# Ru ALD from a slowly filled oxygen reservoir: response to changed conditions

## Model and conventions

- The Ru film holds reactive subsurface oxygen with capacity $X$ (O atoms per area). The reservoir moves with the growing surface, so no stored oxygen is buried.
- Oxidant pulse: fills a fraction $a$ of the vacant capacity. Precursor pulse: removes a fraction $b$ of the stored oxygen. Here $0<a,b<1$.
- Ru is deposited in the precursor pulse, one atom per $\nu$ stored O atoms removed. Purges leave the reservoir unchanged.
- $G$ is growth per cycle in Ru atoms per area.

Let $x_n$ be the stored oxygen before oxidant pulse $n$, and $y_n$ that after it:

$$y_n=x_n+a(X-x_n),\qquad x_{n+1}=(1-b)y_n,\qquad G_n=\frac{b\,y_n}{\nu}.$$

Eliminating $x$:

$$y_{n+1}=aX+r\,y_n,\qquad r=(1-a)(1-b).$$

The fixed point is $y^*=aX/(1-r)$, with $1-r=a+b-ab$. Hence

$$G=\frac{abX}{\nu(a+b-ab)},\qquad G_n-G=r^n(G_0-G).$$

Inverted, the steady result is a sum:

$$\frac{X}{\nu G}=\frac1a+\frac1b-1.$$

Relative sensitivities follow by differentiation:

$$\frac{\partial\ln G}{\partial\ln a}=\frac{b}{a+b-ab},\qquad \frac{\partial\ln G}{\partial\ln b}=\frac{a}{a+b-ab}.$$

Their ratio is $b/a$: the smaller fraction has the stronger control.

**Pulse times.** At constant gas pressures, take filling proportional to vacancy and removal proportional to stored oxygen, with time constants $\tau_O$ and $\tau_P$:

$$a=1-e^{-u},\quad b=1-e^{-v},\quad u=t_O/\tau_O,\quad v=t_P/\tau_P,\quad r=e^{-(u+v)}.$$

## Reference cycle

Pulses: $t_O=$ 2 s and $t_P=$ 1 s; purges total 4 s per cycle. Assumed model parameters: $\tau_O=$ 10 s, $\tau_P=$ 1 s, $X=$ 20 nm⁻², $\nu=$ 5. All numbers below belong to this model.

- $a=$ 0.181, $b=$ 0.632, $r=$ 0.301
- $G=$ 0.656 Ru atoms per nm²
- Sensitivities: 0.905 to $a$, 0.259 to $b$

Filling is the weak step. In each change below, quantities not named stay fixed, and primes mark new values.

## Change 1: oxidant pulse doubled

**Question.** Does $G$ double?

**Reasoning.** $G$ rises, because $1/a$ falls. It does not double, for two reasons:

1. The second half of the pulse meets less vacancy: $a'/a=1+e^{-u}<2$.
2. The term $1/b-1>0$ in the sum is unchanged, so $G'/G<a'/a$.

The first changed cycle falls short of the new steady value. It starts with the old residue $x^*=(1-b)y^*$, which is smaller than the new one because $y^*$ rises with $a$.

**Calculation.** $a'=$ 0.330, so $a'/a=$ 1.82 is the upper bound.

$$\frac{G'}{G}=\frac{1/a+1/b-1}{1/a'+1/b-1}$$

This gives 1.69. The first changed cycle gives the factor

$$\frac{x^*+a'(X-x^*)}{y^*},$$

which is 1.52. The remaining gap shrinks by the factor $r'=$ 0.247 per cycle.

## Change 2: precursor pulse doubled

**Question.** Does stronger removal give as much as stronger filling?

**Reasoning.** $G$ rises, because $1/b$ falls. The gain is capped: even at $b\to1$, the growth is $aX/\nu$, which is the reference value times

$$\frac{a+b-ab}{b}.$$

The response overshoots. The first longer precursor pulse meets the old store $y^*$ and gives the factor $b'/b$. The store then drains to a lower steady level, since $y^*=aX/[a+b(1-a)]$ falls as $b$ rises.

**Calculation.** The cap is 1.11. With $b'=$ 0.865:

- first changed cycle: factor 1.37
- steady growth: factor 1.07
- gap factor per cycle: $r'=$ 0.111

The first cycle exceeds even the steady cap. Its extra Ru is paid for from stored oxygen, so a growth gain read from that cycle overstates the steady gain.

How far can lengthening just one pulse raise the steady growth? The plot shows $G'/G$ against the factor by which either pulse is lengthened, with the other kept at its reference value ($t_O=$ 2 s or $t_P=$ 1 s) and with $\tau_O=$ 10 s and $\tau_P=$ 1 s fixed. The precursor curve soon flattens at its cap of 1.11, while the oxidant curve climbs far above it, though with diminishing returns.

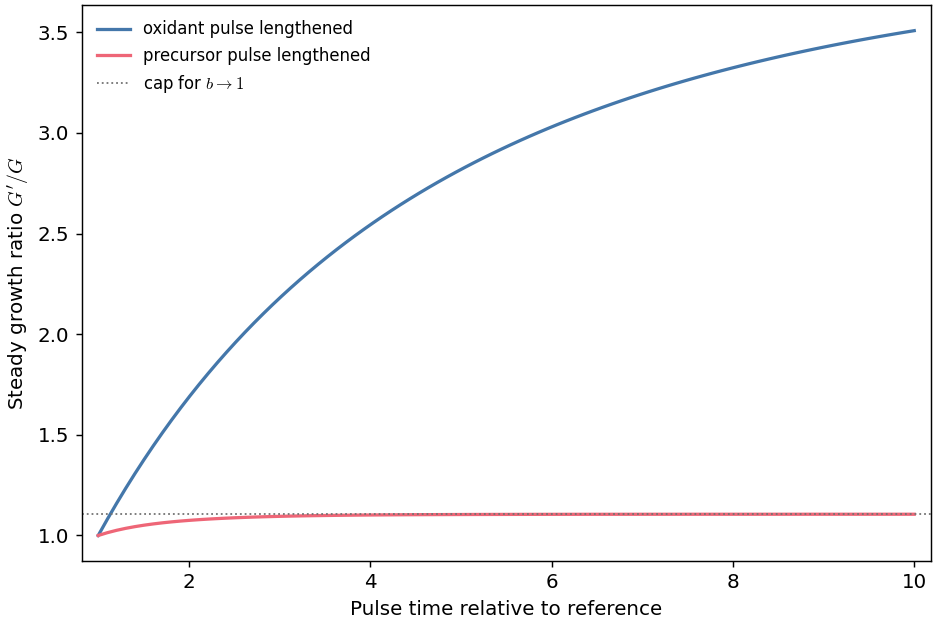

## Change 3: capacity doubled

**Question.** Does a reservoir twice as large double $G$?

**Reasoning.** The answer depends on what is held fixed.

*Case A: $\tau_O$ fixed.* Then $a$ and $b$ are fixed, $G$ doubles, and $r$ stays the same.

*Case B: initial uptake rate into an empty reservoir, $J=X/\tau_O$, fixed.* Doubling $X$ also doubles $\tau_O$, so $u$ halves and $a$ falls. Write

$$\frac1{\nu G}=\frac1{aX}+\frac{1/b-1}{X}.$$

Here $aX=X(1-e^{-Jt_O/X})$ rises with $X$: its derivative is $1-(1+u)e^{-u}>0$, because $e^u>1+u$. Both terms on the right fall, so $G$ rises. Its ceiling follows from $\nu G<aX<Jt_O$: the oxidant pulse cannot supply more than the initial rate times its duration.

**Calculation.** In case B, $a'=$ 0.0952 and

$$\frac{G'}{G}=\frac{2a'(a+b-ab)}{a(a'+b-a'b)},$$

which is 1.10. The ceiling $Jt_O/(\nu G)$ is 1.22. Memory lengthens: $r'=$ 0.333. With $J$ fixed, doubling the capacity gives less than the doubling of $G$ in case A.

## Change 4: both pulses halved, twice as many cycles

**Question.** The total exposure time is unchanged. Is the total growth unchanged too?

**Reasoning.** Filling is fastest into an empty reservoir, and removal is fastest from a full one. Short pulses avoid the slow ends of both steps, so growth per exposure time should rise. To prove it, set $p=e^{-u/2}$ and $q=e^{-v/2}$. Two short cycles relative to one long cycle give, in steady growth,

$$K=\frac{2G'}{G}=\frac{2(1+pq)}{(1+p)(1+q)}.$$

The numerator exceeds the denominator by $(1-p)(1-q)>0$, so $K>1$. Also $(1+p)(1+q)>1+pq$, so $K<2$. Growth per cycle therefore falls, but by less than half.

Purges oppose the gain, since their number doubles. With exposure time $T=t_O+t_P$ and total purge time $P$ per cycle, growth per clock time changes by the factor

$$\frac{K(T+P)}{T+2P}.$$

This equals 1 at

$$P^*=\frac{(K-1)T}{2-K}.$$

For $P>P^*$, halving the pulses slows the process.

**Calculation.**

- per exposure time: $K=$ 1.012
- per cycle: $K/2=$ 0.506
- per clock time with the stated purges: 0.644
- break-even purge time: $P^*=$ 0.0372 s

The stated purge time exceeds $P^*$, so the gain per exposure becomes a loss per clock time.

## Summary

| Change | Steady $G'/G$ | New $r$ |
|---|---|---|
| Oxidant pulse doubled | 1.69 | 0.247 |
| Precursor pulse doubled | 1.07 | 0.111 |
| Capacity doubled, $\tau_O$ fixed | 2 | 0.301 |
| Capacity doubled, $J$ fixed | 1.10 | 0.333 |
| Both pulses halved | 0.506 | 0.549 |